# The TRL eigenvalue theorem: propagation constant from a thru and a line

A network analyzer sees an on-wafer transmission line through cables, probes and pads. Two standards of the thru–reflect–line (TRL) calibration, the thru and the line, determine the propagation constant even when these connections are unknown.

The time dependence is $e^{j\omega t}$ with $\omega=2\pi f$. A forward wave varies as $e^{-\gamma z}$, where $\gamma=\alpha+j\beta$, $\alpha>0$ and $\beta>0$. The premises are:

1. The transmission line is uniform and reciprocal and carries one mode. The thru has length $\ell$. The line standard has the same cross section and length $\ell+L$, with $L>0$ known.
2. Everything between analyzer port 1 and the standard is a linear two-port, the error box $X$. The box at port 2 is $Y$. Each transmits in both directions, and no signal bypasses the standard.
3. Each box is identical in the two measurements. $X$ and $Y$ may differ from each other.
4. The waves at the inner ports of the boxes are the traveling waves of the line's mode, so any impedance step belongs to the boxes.

## Problem 1. A matrix that cascades

A two-port has incident waves $a_1,a_2$ and outgoing waves $b_1,b_2$. Define its cascade matrix by

$$\begin{pmatrix}b_1\\a_1\end{pmatrix}=T\begin{pmatrix}a_2\\b_2\end{pmatrix}.$$

Express $T$ in S-parameters, and find it for a line section of length $x$.

**Solution.** Solve $b_2=S_{21}a_1+S_{22}a_2$ for $a_1$ and insert the result in $b_1=S_{11}a_1+S_{12}a_2$:

$$T=\frac{1}{S_{21}}\begin{pmatrix}S_{12}S_{21}-S_{11}S_{22}&S_{11}\\-S_{22}&1\end{pmatrix},\qquad \det T=\frac{S_{12}}{S_{21}}.\tag{1}$$

A two-port that transmits both ways therefore has an invertible $T$. At a junction, the pair $(a_2,b_2)$ of the left network equals the pair $(b_1,a_1)$ of the right one, so cascade matrices multiply from left to right.

By premise 4, a line section has $S_{11}=S_{22}=0$ and $S_{21}=S_{12}=e^{-\gamma x}$. Its cascade matrix is

$$\Lambda(x)=\begin{pmatrix}e^{-\gamma x}&0\\0&e^{+\gamma x}\end{pmatrix},\qquad \Lambda(x_1)\Lambda(x_2)=\Lambda(x_1+x_2).\tag{2}$$

## Problem 2. Removing one box

Write down the two measured cascade matrices and combine them so that $Y$ drops out.

**Solution.** The measurements give

$$T_{\rm thru}=X\Lambda(\ell)Y,\qquad T_{\rm line}=X\Lambda(\ell+L)Y.\tag{3}$$

Since $T_{\rm thru}^{-1}=Y^{-1}\Lambda(-\ell)X^{-1}$,

$$M\equiv T_{\rm line}T_{\rm thru}^{-1}=X\Lambda(L)X^{-1}.\tag{4}$$

Both $Y$ and the thru length have canceled. The measured matrix $M$ is similar to $\mathrm{diag}(e^{-\gamma L},e^{+\gamma L})$.

## Problem 3. The eigenvalues give the propagation constant

Find $\gamma$ from $M$, and resolve the ambiguities of sign and phase.

**Solution.** Equation (4) gives $\det(M-\lambda I)=\det(\Lambda(L)-\lambda I)$, in which $X$ no longer appears. The eigenvalues are $\lambda_\pm=e^{\pm\gamma L}$, so

$$h\equiv\tfrac12\operatorname{tr}M=\cosh\gamma L,\qquad D\equiv\det M=1.$$

The condition $D=1$ is a necessary check on the data. The characteristic equation $\lambda^2-2h\lambda+D=0$ has the roots

$$\lambda_\pm=h\left(1\pm\sqrt{1-D/h^2}\right).\tag{5}$$

Division by $h$ is allowed because $|h|^2=\sinh^2\alpha L+\cos^2\beta L>0$. The radicand equals $\tanh^2\gamma L$, and

$$\operatorname{Re}\tanh\gamma L=\frac{\sinh2\alpha L}{\cosh2\alpha L+\cos2\beta L}>0.$$

The square root with positive real part is thus $\tanh\gamma L$. With this choice, the upper sign in (5) gives $e^{+\gamma L}$, the root of modulus greater than 1. Taking its logarithm,

$$\alpha=\frac{\ln|\lambda_+|}{L},\qquad \beta=\frac{\operatorname{Arg}\lambda_++2\pi n}{L},\tag{6}$$

where $\operatorname{Arg}$ lies in $(-\pi,\pi]$. The eigenvalues at one frequency leave the integer $n$ open. Choosing the line so that $0<\beta L<\pi$ fixes $n=0$.

## Problem 4. The eigenvectors give two error-box ratios

Give box $X$ the S-parameters $S_{11}=e_{00}$ (directivity), $S_{22}=e_{11}\neq0$ (source match), $S_{21}=e_{10}$ and $S_{12}=e_{01}$. What do the two measurements reveal about them?

**Solution.** By (1),

$$X=\frac{1}{e_{10}}\begin{pmatrix}e_{10}e_{01}-e_{00}e_{11}&e_{00}\\-e_{11}&1\end{pmatrix}.$$

Equation (4) reads $MX=X\Lambda(L)$. The first column of $X$ is therefore an eigenvector for $\lambda_-$, and the second is one for $\lambda_+$. The eigenvalues differ because $\alpha>0$, so each column is fixed up to a factor.

Write the eigenvectors as $(r_\pm,1)^{\mathsf T}$. The second row of the eigenvalue equation is $M_{21}r_\pm+M_{22}=\lambda_\pm$. Multiplying out (4) gives $M_{21}=2e_{11}\sinh(\gamma L)/(e_{10}e_{01})$, which is nonzero. Solving for $r_\pm$ and comparing with the columns of $X$,

$$r_\pm=\frac{\lambda_\pm-M_{22}}{M_{21}},\qquad r_+=e_{00},\qquad r_-=e_{00}-\frac{e_{10}e_{01}}{e_{11}}.\tag{7}$$

The data thus yield $e_{00}$ and $e_{10}e_{01}/e_{11}=r_+-r_-$.

They yield nothing further about $X$. Any invertible diagonal matrix $K$ commutes with $\Lambda$, so replacing $X$ by $XK$ and $Y$ by $K^{-1}Y$ leaves both measurements (3) unchanged. For example, $K=\mathrm{diag}(k,1)$ multiplies both $e_{11}$ and $e_{10}e_{01}$ by $k$.

Equations (4), (6) and (7) form the **TRL eigenvalue theorem**: under premises 1–4, the eigenvalues of $M$ give $\gamma$ up to a multiple of $2\pi j/L$, and its eigenvectors give two ratios of error-box terms, without prior knowledge of either box.

## Problem 5. Sensitivity to measurement error

Let $M$ carry an error $\delta M$, and define $E=X^{-1}\delta M\,X$. Take the entries of $E$ to be small compared with $|\lambda_+-\lambda_-|$. Find the first-order errors in $\gamma$ and $e_{00}$.

**Solution.** The perturbed matrix is $X(\Lambda(L)+E)X^{-1}$. Write the eigenvector of $\Lambda(L)+E$ near $\lambda_+$ as $(\eta,1)^{\mathsf T}$. To first order, the two rows of its eigenvalue equation give

$$\lambda_-\eta+E_{12}=\lambda_+\eta,\qquad \delta\lambda_+=E_{22}.$$

Hence $\eta=E_{12}/(2\sinh\gamma L)$. Multiplying the eigenvector by $X$ gives the ratio $(X_{12}+\eta X_{11})/(X_{22}+\eta X_{21})$. This differs from $e_{00}$ by $\eta\det X/X_{22}^2=\eta\,e_{10}e_{01}$. Together with $\delta\lambda_+=L\lambda_+\delta\gamma$, this gives

$$\delta\gamma=\frac{e^{-\gamma L}E_{22}}{L},\qquad \delta e_{00}=\frac{e_{10}e_{01}E_{12}}{2\sinh\gamma L}.\tag{8}$$

The eigenvector error is proportional to the factor

$$G=\frac{1}{|\sinh\gamma L|}=\frac{1}{\sqrt{\sinh^2\alpha L+\sin^2\beta L}}\le\frac{1}{|\sin\beta L|}.\tag{9}$$

Keeping $\beta L$ away from multiples of $\pi$ therefore bounds $G$, whatever the loss.

## Problem 6. A line standard on GaAs

Choose $L$ for a coplanar waveguide on GaAs from $f_1$ = 5 GHz to $f_2$ = 40 GHz. Keep $\beta L<\pi$ and make the smallest value of $\sin\beta L$ in the band as large as possible.

Use a quasi-static model with perfect conductors of zero thickness on a nonmagnetic half-space, and unit relative permittivity above. Take the substrate permittivity throughout the band as the compiled static value $\varepsilon_r$ = 12.87 (Rakita 2019).

**Solution.** Without the substrate, the potential is mirror-symmetric about the metal plane, so the normal electric field vanishes in the slots. The same potential then satisfies the interface conditions with the substrate present. The charge on the lower metal faces is multiplied by $\varepsilon_r$, while the charge on the upper faces and the inductance are unchanged. The capacitance thus grows by the factor $\varepsilon_{\rm eff}$, with

$$\varepsilon_{\rm eff}=\frac{\varepsilon_r+1}{2},\qquad \beta=\frac{\omega\sqrt{\varepsilon_{\rm eff}}}{c},\tag{10}$$

where $c$ is the speed of light in vacuum. Here $\varepsilon_{\rm eff}$ = 6.935.

Let $\theta_1$ and $\theta_2$ be the values of $\beta L$ at the band edges. The sine is concave on $(0,\pi)$, so its minimum over the band lies at an edge. While $\theta_1+\theta_2<\pi$, the smaller edge value is $\sin\theta_1$, which rises with $L$. Beyond that point it is $\sin\theta_2$, which falls. The optimum is $\theta_1+\theta_2=\pi$, or

$$L=\frac{c}{2\sqrt{\varepsilon_{\rm eff}}\,(f_1+f_2)}.\tag{11}$$

This gives $L$ = 1.265 mm. The phase runs from 20° to 160°, so $n=0$ and $G\le$ 2.924 throughout the band.

## Problem 7. Extraction across the band

Generate model readings for this waveguide with $\beta$ from (10) and a thru length of 0.5 mm. Add an assumed attenuation $\alpha=\alpha_0\sqrt{f/f_0}$, with $\alpha_0$ = 25 Np/m at $f_0$ = 20 GHz, taken to leave $\beta$ unchanged. Use two assumed reciprocal boxes with $S_{21}=S_{12}=t\,e^{-j\omega\tau}$, each with its port 1 on the left:

| Box | $S_{11}$ | $S_{22}$ | $t$ | $\tau$ (ps) |
|---|---|---|---|---|
| $X$ | 0.1 | 0.15 $j$ | 0.8 | 12 |
| $Y$ | 0.2 | 0.05 | 0.7 | 17 |

At 20 GHz, equations (3) and (1) give these readings:

| Parameter | Thru, real | Thru, imaginary | Line, real | Line, imaginary |
|---|---|---|---|---|
| $S_{11}$ | 0.02698 | 0.10534 | 0.19164 | -0.06948 |
| $S_{21}=S_{12}$ | -0.28693 | 0.49000 | 0.41179 | 0.32699 |
| $S_{22}$ | -0.00857 | 0.04457 | 0.11237 | -0.02169 |

Recover $\gamma$ and the two ratios from the readings and $L$ alone. Repeat the extraction of $\gamma$ at the band edges, and find the effect of overstating $L$ by 0.005 mm.

**Solution.** Convert both sets of readings with (1), form $M$ with (4), and apply (5). Carrying unrounded values gives:

| Quantity | Real part | Imaginary part |
|---|---|---|
| $M_{11}$ | 0.2140 | -0.9602 |
| $M_{12}$ | -0.0035 | 0.1977 |
| $M_{21}$ | 0.4579 | -0.0604 |
| $M_{22}$ | 0.1334 | 1.0225 |
| $\lambda_+$ | 0.1792 | 1.0164 |
| $\lambda_-$ | 0.1682 | -0.9542 |

The determinant is 1, as required. The root $\lambda_+$ has modulus 1.0321 and angle 80.0°. Equation (6) then gives $\alpha$ = 25 Np/m and $\beta$ = 1.104 rad/mm.

Equation (7) gives $e_{00}$ = 0.100. It also gives $e_{10}e_{01}/e_{11}$, with modulus 4.27 and angle 97.2°. Both agree with the assumed box $X$.

The same steps at the band edges complete the table. The loss in decibels per unit length is $20\alpha/\ln10$, and the extracted permittivity is $\varepsilon_{\rm eff}=(c\beta/\omega)^2$.

| $f$ (GHz) | $\beta L$ (degrees) | $\alpha$ (Np/m) | Loss (dB/mm) | $\beta$ (rad/mm) | $\varepsilon_{\rm eff}$ | $G$ |
|---|---|---|---|---|---|---|
| 5 | 20.0 | 12.5 | 0.109 | 0.2760 | 6.935 | 2.92 |
| 20 | 80.0 | 25 | 0.217 | 1.104 | 6.935 | 1.01 |
| 40 | 160.0 | 35.4 | 0.307 | 2.208 | 6.935 | 2.90 |

At all three frequencies the extraction returns the model's attenuation and permittivity, although the two boxes are unequal and mismatched and were not used in it.

Frequency changes the sensitivity of the eigenvectors to measurement error, as the plot of $G$ from (9) shows for $L$ = 1.265 mm and $\varepsilon_{\rm eff}$ = 6.935, with no loss, the model's attenuation and four times that attenuation. The factor is close to 1 at midband, where $\beta L=\pi/2$, stays at or below 2.924 between $f_1$ and $f_2$, and rises steeply outside the band as $\beta L$ approaches 0 or $\pi$. Loss only lowers $G$, and with the model's attenuation the curve nearly coincides with the lossless bound throughout the band.

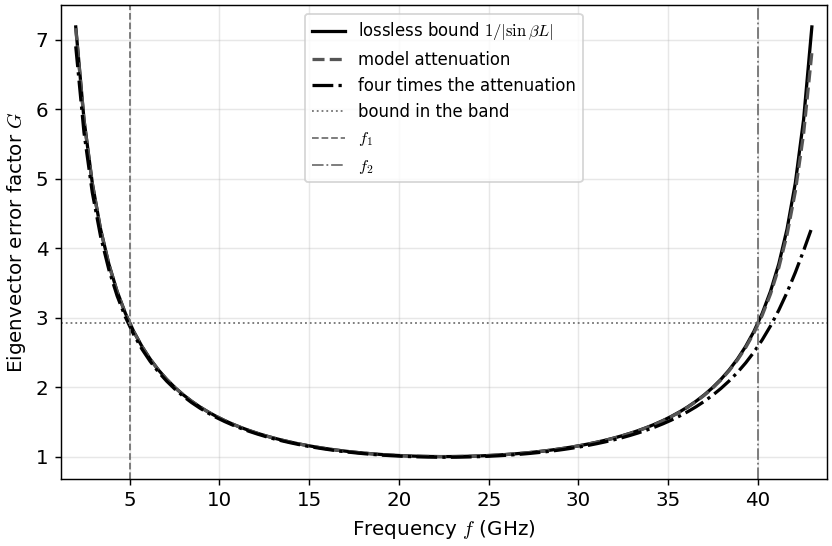

The eigenvalues fix the product $\gamma L$. To first order, a length error $\delta L$ therefore gives $\delta\gamma/\gamma=-\delta L/L$ and $\delta\varepsilon_{\rm eff}/\varepsilon_{\rm eff}=-2\,\delta L/L$. Overstating $L$ by 0.005 mm lowers the extracted effective permittivity of this waveguide by 0.79 % across the band.